# Neumann–Poincaré spectrum of a molecular cavity and the C-PCM bound

I take a bounded cavity with smooth surface $\Gamma$, outward normal $n$ and connected exterior. The solute charge $\rho$ lies wholly inside, where the permittivity is 1. Outside it is $\varepsilon$. Up to Problem 5 I use Gaussian units. On $\Gamma$ I define

$$S\sigma(s)=\int_\Gamma\frac{\sigma(s')}{|s-s'|}\,dS',\qquad D\sigma(s)=\int_\Gamma \sigma(s')\,\partial_{n'}\frac{1}{|s-s'|}\,dS',$$

and $D^*$ with $\partial_n$ in place of $\partial_{n'}$. The bracket $\langle f,g\rangle$ is $\int_\Gamma fg\,dS$. The potential $u=S\sigma$, extended to all space, is continuous across $\Gamma$, and its normal derivatives are

$$\partial_n u_{\rm in}=(D^*+2\pi)\sigma,\qquad \partial_n u_{\rm out}=(D^*-2\pi)\sigma .$$

## Problem 1. Where do the eigenvalues lie?

Show that $DS=SD^*$, that the eigenvalues $\lambda$ are real, and that $-2\pi\le\lambda<2\pi$.

**Solution.** Let $u=S\alpha$ and $v=S\beta$. Both are harmonic inside, so Green's identity gives

$$\langle S\alpha,(D^*+2\pi)\beta\rangle=\langle S\beta,(D^*+2\pi)\alpha\rangle .$$

The kernel of $S$ is symmetric, so the $2\pi$ terms cancel. What remains says that $SD^*$ is symmetric, and its transpose is $DS$. Hence $DS=SD^*$.

Next I need $S$ to be positive. With $u=S\sigma$, the field integrals $W=\int|\nabla u|^2dV$ inside and outside are

$$W_{\rm in}=\langle S\sigma,(D^*+2\pi)\sigma\rangle,\qquad W_{\rm out}=\langle S\sigma,(2\pi-D^*)\sigma\rangle .$$

Their sum is $4\pi\langle\sigma,S\sigma\rangle$, which is positive for $\sigma\neq0$. So $\langle\alpha,S\beta\rangle$ is an inner product in which $D^*$ is symmetric. On a smooth surface $D^*$ is also compact, and the spectral theorem supplies real eigenvalues and a complete set $D^*\sigma_n=\lambda_n\sigma_n$ with $\langle\sigma_m,S\sigma_n\rangle=\delta_{mn}$. The functions $S\sigma_n$ are eigenfunctions of $D$ with the same $\lambda_n$.

For one mode the field integrals become

$$W_{\rm in}=2\pi+\lambda_n\ge0,\qquad W_{\rm out}=2\pi-\lambda_n .$$

If $W_{\rm out}$ were zero, $u$ would be constant outside. Since it decays, it would vanish there, hence on $\Gamma$ and inside, and $\sigma_n$ would be zero. So $\lambda_n<2\pi$. The lower end is reached by the density that makes $u$ constant inside.

I keep the ratio

$$x_n=\frac{W_{\rm in}}{W_{\rm out}}=\frac{2\pi+\lambda_n}{2\pi-\lambda_n}\ge0 .$$

## Problem 2. How is each mode screened?

Find the apparent charge $\sigma$ and the solvation energy $G=\tfrac12\int\rho\,S\sigma\,dV$ for $\varepsilon>1$.

**Solution.** Let $\phi_0$ be the potential of $\rho$ in vacuum. Continuity of the normal displacement reads

$$\varepsilon\left[\partial_n\phi_0+(D^*-2\pi)\sigma\right]=\partial_n\phi_0+(D^*+2\pi)\sigma .$$

Outside, $\phi_0$ is harmonic and decays, so it equals there the potential of the layer $\tau=S^{-1}\phi_0$. This gives $\partial_n\phi_0=(D^*-2\pi)\tau$, and the IEF-PCM equation follows:

$$\left[2\pi(\varepsilon+1)-(\varepsilon-1)D^*\right]\sigma=-(\varepsilon-1)(2\pi-D^*)\,\tau .$$

I expand $\tau=\sum_n g_n\sigma_n$ with $g_n=\langle\sigma_n,\phi_0\rangle$. Dividing numerator and denominator by $2\pi-\lambda_n$,

$$\sigma=-\sum_n f_n g_n\sigma_n,\qquad f_n=\frac{\varepsilon-1}{\varepsilon+x_n}.$$

Exchanging the order of integration turns the energy into $\tfrac12\langle\sigma,\phi_0\rangle$, so

$$G_{\rm IEF}=-\frac12\sum_n\frac{\varepsilon-1}{\varepsilon+x_n}\,g_n^2 .$$

**Check on a sphere.** The inner and outer potentials go as $r^l$ and $r^{-l-1}$. Their logarithmic slopes give $x_l=l/(l+1)$, hence $\lambda_l=-2\pi/(2l+1)$.

## Problem 3. On which side does C-PCM err?

C-PCM sets $S\sigma=-\frac{\varepsilon-1}{\varepsilon}\phi_0$. Compare its energy with $G_{\rm IEF}$ for the same $\rho$, cavity and $\varepsilon>1$.

**Solution.** The C-PCM charge is the previous one with every $x_n$ replaced by 0. Since $x_n\ge0$, no factor $f_n$ exceeds $(\varepsilon-1)/\varepsilon$, and therefore

$$G_{\rm C}\le G_{\rm IEF}\le0 .$$

For $\phi_0\ne0$ on $\Gamma$ I set $w_n=g_n^2/\sum_m g_m^2$. The relative gap is

$$\delta=\frac{G_{\rm IEF}-G_{\rm C}}{|G_{\rm C}|}=\sum_n w_n\frac{x_n}{\varepsilon+x_n}\le\frac{x_{\max}}{\varepsilon+x_{\max}} .$$

Here $x_{\max}$ denotes the supremum of the $x_n$. It is finite for a fixed smooth cavity: the $\lambda_n$ of a compact operator can accumulate at 0 alone, and each one is below $2\pi$. For large $\varepsilon$, $\varepsilon\delta\to\sum_n w_nx_n$. The gap is thus of order $1/\varepsilon$, with a coefficient set by shape and source. It vanishes if the source excites modes with $x_n=0$ alone.

## Problem 4. Where are the resonances?

Continue $G_{\rm IEF}$ to other values of $\varepsilon$ and find its poles.

**Solution.** The factor $f_n$ has a simple pole at $\varepsilon=-x_n$ with residue $-(1+x_n)$, which is never zero. A mode with $g_n\ne0$ therefore gives a pole of the energy at

$$\varepsilon=-x_n\le0 .$$

At this value the source-free equation is solved by $\sigma_n$ itself. C-PCM moves all these poles to $\varepsilon=0$.

## Problem 5. What is the spectrum of an oblate spheroid?

Find $x_l$ for the axially symmetric modes of a spheroid with equatorial semi-axis $a$ and polar semi-axis $b<a$.

**Solution.** I use $z=c\,\xi\eta$ and distance from the axis $c\sqrt{(1+\xi^2)(1-\eta^2)}$, with $c=\sqrt{a^2-b^2}$. The surface is $\xi_0=b/c$. A mode is $P_l(\eta)$ times $p_l(\xi)$ inside and $q_l(\xi)$ outside, where

$$q_l(\xi)=p_l(\xi)\int_\xi^\infty\frac{dt}{(1+t^2)\,p_l(t)^2},\qquad (1+\xi^2)(p_l'q_l-p_lq_l')=1 .$$

For the first two modes above $l=0$,

$$p_1=\xi,\qquad q_1=1-\xi\arctan\frac1\xi,$$

$$p_2=\frac{3\xi^2+1}{2},\qquad q_2=\frac12\left[(3\xi^2+1)\arctan\frac1\xi-3\xi\right].$$

Both normal derivatives on $\Gamma$ carry the same function of $\eta$, so each product is an eigenmode. The ratio of the field integrals is the ratio of logarithmic slopes:

$$x_l=-\frac{p_l'q_l}{p_lq_l'}=\frac{A_l}{1-A_l},\qquad A_l=(1+\xi_0^2)\,p_l'(\xi_0)\,q_l(\xi_0),\qquad \lambda_l=2\pi(2A_l-1).$$

**Check from the definition of $D$.** At the pole $\eta=1$, where $P_l=1$, the substitution $\eta=1-w^2$ in the surface integral gives

$$\lambda_l=-4\pi a^2b\int_0^{\sqrt2}\frac{P_l(1-w^2)\,dw}{\left[a^2(2-w^2)+b^2w^2\right]^{3/2}} .$$

For the assumed semi-axes $a$ = 4.5 Å and $b$ = 2.0 Å, quadrature of this integral reproduces both eigenvalues:

| $l$ | $x_l$ | $\lambda_l/2\pi$ | pole in $\varepsilon$ |
|---|---|---|---|
| 1 | 1.27 | 0.119 | −1.27 |
| 2 | 0.694 | −0.181 | −0.694 |

The mode $l=1$ has a positive eigenvalue and $x_1>1$, whereas every sphere mode has $x_l<1$. The bound of Problem 3 needs $x_n\ge0$ and holds here too.

## Problem 6. What does the bound give for naphthalene in ethanol?

Model the flat solute by the spheroid of Problem 5 and the solvent by an assumed permittivity of 25. For comparison, repeat the calculation with an assumed permittivity of 2. Find both energies and their gap.

**Solution.** I assume a neutral source whose vacuum potential outside the cavity is the single mode

$$\phi_0=V\,P_2(\eta)\,\frac{q_2(\xi)}{q_2(\xi_0)},$$

with an assumed amplitude $V$ = 0.3 V at the poles of the cavity. A charge layer on a smaller confocal spheroid produces such a potential. The results are those of this model.

The energy needs $\langle\phi_0,S^{-1}\phi_0\rangle=(W_{\rm in}+W_{\rm out})/4\pi$. With $\int_{-1}^{1}P_2^2\,d\eta=2/5$ and the Wronskian of Problem 5,

$$\langle\phi_0,S^{-1}\phi_0\rangle=\frac{cV^2}{5\,p_2(\xi_0)\,q_2(\xi_0)} .$$

In SI units this gains the factor $4\pi\varepsilon_0$, so

$$G_{\rm IEF}=-\frac{4\pi\varepsilon_0\,cV^2}{10\,p_2(\xi_0)q_2(\xi_0)}\,\frac{\varepsilon-1}{\varepsilon+x_2},\qquad \delta=\frac{x_2}{\varepsilon+x_2}.$$

$G_{\rm C}$ follows by setting $x_2=0$ in the last factor of $G_{\rm IEF}$, with the prefactor unchanged.

| $\varepsilon$ | $G_{\rm C}$ (meV) | $G_{\rm IEF}$ (meV) | $\delta$ (%) |
|---|---|---|---|
| 2 | −6.56 | −4.87 | 25.8 |
| 25 | −12.6 | −12.3 | 2.70 |

In both rows $G_{\rm C}<G_{\rm IEF}<0$: C-PCM overbinds the model solute. The gap shrinks as $\varepsilon$ grows, and $\varepsilon\delta$ tends to $x_2$ = 0.694. The same number fixes the resonance of this source at $\varepsilon$ = −0.694.

The C-PCM energy lies below the IEF-PCM energy throughout $\varepsilon>1$, and the two curves draw together again at large $\varepsilon$. Both are plotted against the permittivity for the same source and cavity, with $a$ = 4.5 Å, $b$ = 2.0 Å and $V$ = 0.3 V held fixed.

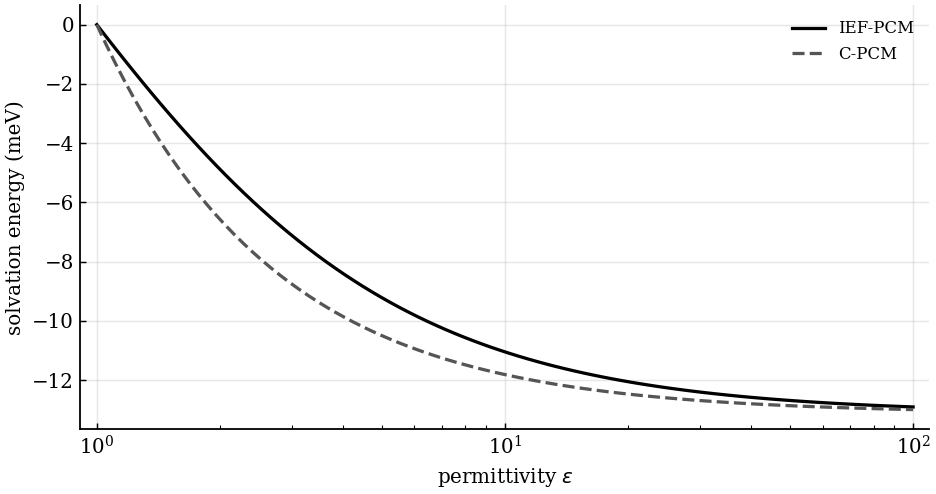

